# Free-carrier screening of the LO mode at finite wavevector

## 1. Conventions and premises

SI units. All fields vary as $e^{i(\mathbf q\cdot\mathbf r-\omega t)}$, so a decaying mode has $\mathrm{Im}\,\omega<0$. The elementary charge is $e>0$, and the carriers are holes of charge $+e$ and density $p$.

1. **Lattice.** The crystal is cubic with two atoms per primitive cell of volume $\Omega$, harmonic, with reduced mass $M$, relative displacement $\mathbf u$ and Born charge $Z^*e$. The wavelength is long compared with the lattice constant, and the $q$ dependence of short-range forces is dropped.
2. **Filled bands.** They respond with a constant $\varepsilon_\infty$.
3. **Electrostatics.** Retardation is dropped, so the macroscopic field is $\mathbf E=-i\mathbf q\phi$, parallel to $\mathbf q$.
4. **Carriers.** They respond linearly to the total macroscopic potential $\phi$, and couple to $\mathbf u$ through $\phi$ alone. Their response is isotropic.

Two frequencies describe the crystal without carriers: $\omega_T$ (transverse) and $\omega_L$ (longitudinal). Write $\Delta^2=\omega_L^2-\omega_T^2$. The values of $\omega_T$, $Z^*$ and $\varepsilon_\infty$ are held fixed when carriers are added.

## 2. Elimination of the field

The equation of motion is

$$M\ddot{\mathbf u}=-M\omega_T^2\,\mathbf u+Z^*e\,\mathbf E .$$

A transverse displacement produces no polarization charge, hence no $\mathbf E$ under premise 3. This identifies the constant $\omega_T$ with the transverse frequency.

For the longitudinal mode take components along $\mathbf q$. Count the carriers as a polarization $P_c$, and define the electronic dielectric function by

$$\varepsilon_0\varepsilon_{el}(q,\omega)E=\varepsilon_0\varepsilon_\infty E+P_c .$$

All charge is now contained in polarization, so $\nabla\cdot\mathbf D=0$. For a longitudinal field with $q\neq0$ this means $D=0$:

$$\varepsilon_0\varepsilon_{el}E+\frac{Z^*e\,u}{\Omega}=0
\quad\Rightarrow\quad
E=-\frac{Z^*e\,u}{\varepsilon_0\varepsilon_{el}\Omega}.$$

Insert this in the equation of motion:

$$\omega^2=\omega_T^2+\frac{(Z^*e)^2}{\varepsilon_0\varepsilon_{el}(q,\omega)\,\Omega M}.$$

Without carriers $\varepsilon_{el}=\varepsilon_\infty$ and $\omega=\omega_L$, which gives

$$\Delta^2=\frac{(Z^*e)^2}{\varepsilon_0\varepsilon_\infty\Omega M}.$$

Eliminating $Z^*$,

$$\boxed{\;\omega^2=\omega_T^2+\left(\omega_L^2-\omega_T^2\right)\frac{\varepsilon_\infty}{\varepsilon_{el}(q,\omega)}\;}\tag{A}$$

This is an implicit equation, because $\omega$ also stands on the right. The ionic polarization is not part of $\varepsilon_{el}$; it is already carried by $\mathbf u$.

## 3. Carrier response

Further premises: the holes fill $N_v$ equal, isotropic parabolic valleys of mass $m$, with hole energy $\mathcal E=\hbar^2k^2/2m$ measured from each valley centre. The distribution $f_0$ is that of zero temperature. Collisions are dropped, and $q\ll k_F$, $\hbar\omega\ll\mathcal E_F$, so the kinetic equation applies:

$$\frac{\partial f}{\partial t}+\mathbf v\cdot\nabla f-e\nabla\phi\cdot\mathbf v\,\frac{\partial f_0}{\partial\mathcal E}=0 .$$

Linearize with $f=f_0+\delta f$. The derivatives give

$$-i(\omega-\mathbf q\cdot\mathbf v)\,\delta f=i\,e\phi\,(\mathbf q\cdot\mathbf v)\frac{\partial f_0}{\partial\mathcal E}.$$

If the field is switched on slowly, $\omega\to\omega+i0$, and

$$\delta f=e\phi\,\frac{\partial f_0}{\partial\mathcal E}\,
\frac{\mathbf q\cdot\mathbf v}{\mathbf q\cdot\mathbf v-\omega-i0}.$$

Sum over states. The factor $-\partial f_0/\partial\mathcal E$ selects the Fermi surface and has the total weight $\nu=\partial p/\partial\mu$, where $\mu$ is the hole chemical potential. Hence

$$\delta p=-e\phi\,\nu\,g(s),\qquad
g(s)=\frac12\int_{-1}^{1}\frac{x\,dx}{x-s-i0},\qquad s=\frac{\omega}{qv_F},$$

where $x$ is the cosine of the angle between $\mathbf q$ and $\mathbf v$. Write $x/(x-s)=1+s/(x-s)$ and use the Sokhotski formula. For $0<s<1$,

$$g(s)=1-\frac s2\ln\frac{1+s}{1-s}+\frac{i\pi s}{2}.$$

For $s>1$ the pole lies outside the interval, and

$$g(s)=1-\frac s2\ln\frac{s+1}{s-1}.$$

Now convert density to polarization. From $iqP_c=-e\,\delta p=e^2\nu g\phi$ and $E=-iq\phi$ follows $P_c=e^2\nu gE/q^2$. Therefore

$$\varepsilon_{el}(q,\omega)=\varepsilon_\infty\left[1+\frac{k_s^2}{q^2}\,g(s)\right],\qquad
k_s^2=\frac{e^2}{\varepsilon_0\varepsilon_\infty}\frac{\partial p}{\partial\mu}.$$

In Gaussian units the same quantity is $k_s^2=4\pi e^2(\partial p/\partial\mu)/\varepsilon_\infty$. The background constant in it is $\varepsilon_\infty$, since the ions are treated explicitly.

For the parabolic valleys,

$$k_F=\left(\frac{3\pi^2p}{N_v}\right)^{1/3},\qquad v_F=\frac{\hbar k_F}{m},\qquad \mathcal E_F=\frac{\hbar^2k_F^2}{2m}.$$

Since $p\propto\mu^{3/2}$, $\;\partial p/\partial\mu=3p/(2\mathcal E_F)$.

## 4. Static carriers

For $\omega\ll qv_F$ we have $s\to0$ and $g\to1$. Equation (A) becomes explicit:

$$\boxed{\;\omega_s^2(q)=\omega_T^2+\left(\omega_L^2-\omega_T^2\right)\frac{q^2}{q^2+k_s^2}\;}\tag{B}$$

Consequences, within the stated range of $q$:

- For $q\gg k_s$, $\omega_s\to\omega_L$: the carrier term $k_s^2/q^2$ in $\varepsilon_{el}/\varepsilon_\infty$ becomes small.
- For $q\ll k_s$, $\omega_s^2\to\omega_T^2+\Delta^2q^2/k_s^2$: the LO–TO splitting of $\omega^2$ closes quadratically.
- At $q=k_s$, $\omega_s^2$ lies midway between $\omega_T^2$ and $\omega_L^2$.

## 5. Analyticity of the static dynamical matrix

For an arbitrary direction of $\mathbf u$, the charge depends on the component along $\mathbf q$, and the resulting force is also along $\mathbf q$. In the absence of carriers the optical dynamical matrix is thus

$$D_{ij}(\mathbf q)=\omega_T^2\delta_{ij}+\Delta^2\frac{q_iq_j}{q^2}.$$

Its limit for $\mathbf q\to0$ depends on the direction of approach, so it is not analytic there. With static carriers

$$D_{ij}(\mathbf q)=\omega_T^2\delta_{ij}+\Delta^2\frac{q_iq_j}{q^2+k_s^2}.$$

This is a ratio of polynomials whose denominator equals $k_s^2>0$ at $\mathbf q=0$. It is analytic there, and its limit is $\omega_T^2\delta_{ij}$ from every direction. The vector $\mathbf q$ is an eigenvector with eigenvalue (B); the two perpendicular vectors have eigenvalue $\omega_T^2$.

For the real-space form, extend this expression for $D_{ij}$, derived for $q\ll k_F$, to all $\mathbf q$. The Fourier transform of $1/(q^2+k_s^2)$ is $e^{-k_sr}/(4\pi r)$, and $q_iq_j$ becomes $-\partial_i\partial_j$. For $r\neq0$ the coupling kernel is

$$K_{ij}(\mathbf r)=\frac{\Delta^2e^{-k_sr}}{4\pi r^3}
\left[(1+k_sr)\,\delta_{ij}-(3+3k_sr+k_s^2r^2)\,\hat r_i\hat r_j\right].$$

For $k_s=0$ this is the dipole coupling, which falls as $r^{-3}$. For $k_s>0$ the kernel of the extended expression is cut off exponentially over the length $1/k_s$.

## 6. Finite frequency

**First correction.** Expanding for small $s$, $g=1+i\pi s/2+O(s^2)$. Equation (A) then reads, to first order in $s$,

$$\omega^2=\omega_s^2-\frac{i\pi s}{2}\,\Delta^2\frac{q^2k_s^2}{(q^2+k_s^2)^2}.$$

Set $\omega=\omega_s-i\Gamma$ and $s=\omega_s/(qv_F)$. With $\omega^2\simeq\omega_s^2-2i\omega_s\Gamma$,

$$\Gamma=\frac{\pi\Delta^2}{4v_F}\,\frac{q\,k_s^2}{(q^2+k_s^2)^2}.$$

To this order the frequency is unshifted and the amplitude decays as $e^{-\Gamma t}$. The energy goes to holes whose velocity component along $\mathbf q$ equals the phase velocity $\omega/q$.

**The limit $q\to0$ at nonzero $\omega$.** Here $s\to\infty$, and the expansion of the logarithm gives $g\to-1/(3s^2)$. Then

$$\frac{\varepsilon_{el}}{\varepsilon_\infty}\to1-\frac{\omega_p^2}{\omega^2},\qquad
\omega_p^2=\frac{k_s^2v_F^2}{3}=\frac{pe^2}{\varepsilon_0\varepsilon_\infty m}.$$

The last equality follows from $\partial p/\partial\mu=3p/(mv_F^2)$. Equation (A) becomes

$$\omega^4-\omega^2(\omega_L^2+\omega_p^2)+\omega_T^2\omega_p^2=0,$$

$$\omega_\pm^2=\tfrac12\left[\omega_L^2+\omega_p^2\pm\sqrt{(\omega_L^2+\omega_p^2)^2-4\omega_T^2\omega_p^2}\right].$$

At $\omega^2=\omega_T^2$ the quartic equals $-\omega_T^2\Delta^2<0$, so $\omega_-<\omega_T<\omega_+$. Neither root equals the limit $\omega_T$ of (B). The limits $q\to0$ and $\omega/(qv_F)\to0$ therefore do not commute. Analyticity at $\mathbf q=0$ is a property of the static matrix of section 5; equation (B) describes the moving lattice for $\omega\ll qv_F$.

**Position of the crossover.** At $q=k_s$ the small parameter is $\omega/(k_sv_F)=\omega/(\sqrt3\,\omega_p)$. The crossover of (B) lies in the static range if $\omega\ll\sqrt3\,\omega_p$.

## 7. Finite $q/2k_F$ in the static response

The premise $q\ll k_F$ can be lifted for static carriers. Take plane-wave states in each valley, no scattering between valleys, and unit overlap between the states $\mathbf k$ and $\mathbf k+\mathbf q$. First-order perturbation theory gives

$$\delta p=-e\phi\,\chi,\qquad
\chi=2N_v\int\!\frac{d^3k}{(2\pi)^3}\,\frac{f_{\mathbf k}-f_{\mathbf k+\mathbf q}}{\mathcal E_{\mathbf k+\mathbf q}-\mathcal E_{\mathbf k}} .$$

In the second term substitute $\mathbf k\to-\mathbf k-\mathbf q$. As $\mathcal E$ is even, this term equals the first, and with principal values

$$\chi=4N_v\int\!\frac{d^3k}{(2\pi)^3}\,f_{\mathbf k}\,\frac{2m/\hbar^2}{q^2+2\mathbf k\cdot\mathbf q}.$$

The angular integral is

$$\int_{-1}^{1}\frac{dx}{q^2+2kqx}=\frac1{2kq}\ln\left|\frac{2k+q}{2k-q}\right| .$$

Let $y=q/2k_F$ and $t=k/k_F$, and divide by $\nu=N_vmk_F/(\pi^2\hbar^2)$:

$$\frac{\chi}{\nu}=\frac1{2y}\int_0^1t\,\ln\left|\frac{t+y}{t-y}\right|dt
=\frac12+\frac{1-y^2}{4y}\ln\left|\frac{1+y}{1-y}\right|\equiv F(y).$$

For $0<y<1$ the series of the logarithm gives

$$F(y)=1-\sum_{j\ge1}\frac{y^{2j}}{4j^2-1}<1 .$$

In (B), $k_s^2$ is replaced by $k_s^2F(q/2k_F)$. Screening is weaker, and the static frequency is higher than (B) gives. For $y\to0$, $F\to1$ and (B) returns.

## 8. Illustration: SnTe with a high hole density

**Inputs.** Compiled values for rock-salt SnTe: $\varepsilon_\infty=$ 37 (Pishtshev 2010) and lattice constant 6.316 Å (Maiti 2022). The hole density is set to $p=$ 2 × 10²⁰ cm⁻³. The remaining parameters are assumed: $\hbar\omega_T=$ 4 meV, $\hbar\omega_L=$ 17 meV, and isotropic valleys of mass 0.2 $m_e$. The model places these valleys at the L points, where the compiled direct gap lies (Singh 2010). The face-centred cubic zone has four inequivalent L points, so $N_v=4$. The frequencies below are those of this model.

**Carrier scales.**

- $k_F=$ 1.14 nm⁻¹, $\mathcal E_F=$ 0.247 eV, $v_F=$ 6.60 × 10⁵ m/s.
- $\partial p/\partial\mu=$ 1.21 eV⁻¹ nm⁻³.
- $k_s=$ 0.770 nm⁻¹, a screening length $1/k_s=$ 1.30 nm.
- $\hbar\omega_p=$ 193 meV.

**Range.** The static condition requires $q$ to be large against $\omega/v_F$, which is at most $\omega_L/v_F=$ 0.0391 nm⁻¹ for the frequencies of (B). The kinetic equation requires $q$ to be small against $k_F$; the last column of the table removes this second condition. The largest $q$ in the table is less than a tenth of the distance $2\pi/a=$ 9.95 nm⁻¹ from Γ to X.

| $q$ (nm⁻¹) | $\omega_s/(qv_F)$ | $q/2k_F$ | $\hbar\omega_s$ from (B) (meV) | $\hbar\Gamma$ (meV) | $\hbar\omega$ with $k_s^2F$ (meV) |
|---|---|---|---|---|---|
| 0.2 | 0.0664 | 0.0877 | 5.77 | 0.146 | 5.77 |
| 0.4 | 0.0495 | 0.175 | 8.60 | 0.207 | 8.63 |
| 0.8 | 0.0362 | 0.351 | 12.6 | 0.154 | 12.7 |

Each value of $\omega_s/(qv_F)$ is below one tenth. At the smallest $q$ the mode lies below half the unscreened $\omega_L$. The largest $q$ exceeds $k_s$, so there $\omega_s^2$ has passed the midpoint between $\omega_T^2$ and $\omega_L^2$.

The static mode rises from near $\omega_T$ towards $\omega_L$ as $q$ passes through $k_s$. The curves show $\hbar\omega_s$ from (B) and the frequency with $k_s^2F$, at fixed $p=$ 2 × 10²⁰ cm⁻³, $\varepsilon_\infty=$ 37, valley mass 0.2 $m_e$, $\hbar\omega_T=$ 4 meV and $\hbar\omega_L=$ 17 meV. They nearly coincide at small $q$, and the weaker screening lifts the second above the first as $q$ grows.

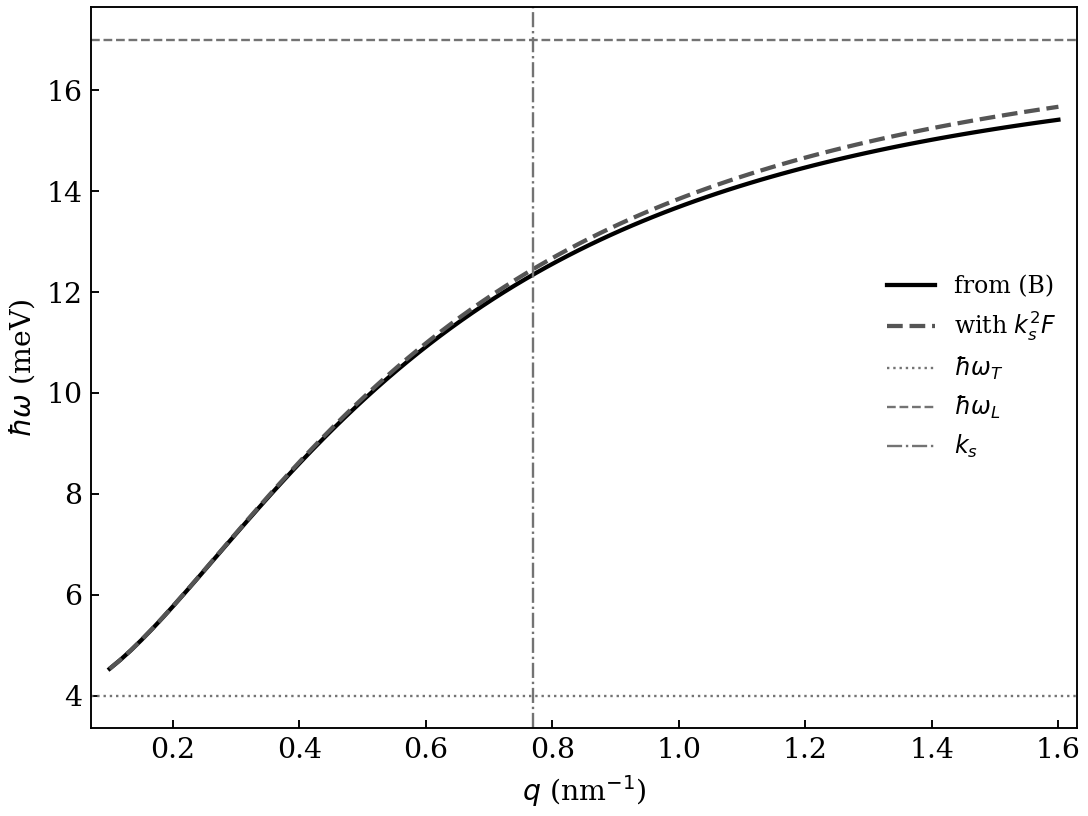

At $q\to0$ with $\omega$ nonzero, the lower coupled mode of section 6 has $\hbar\omega_-=$ 3.985 meV, below the assumed $\hbar\omega_T$, whereas the static formula tends to $\hbar\omega_T$ itself.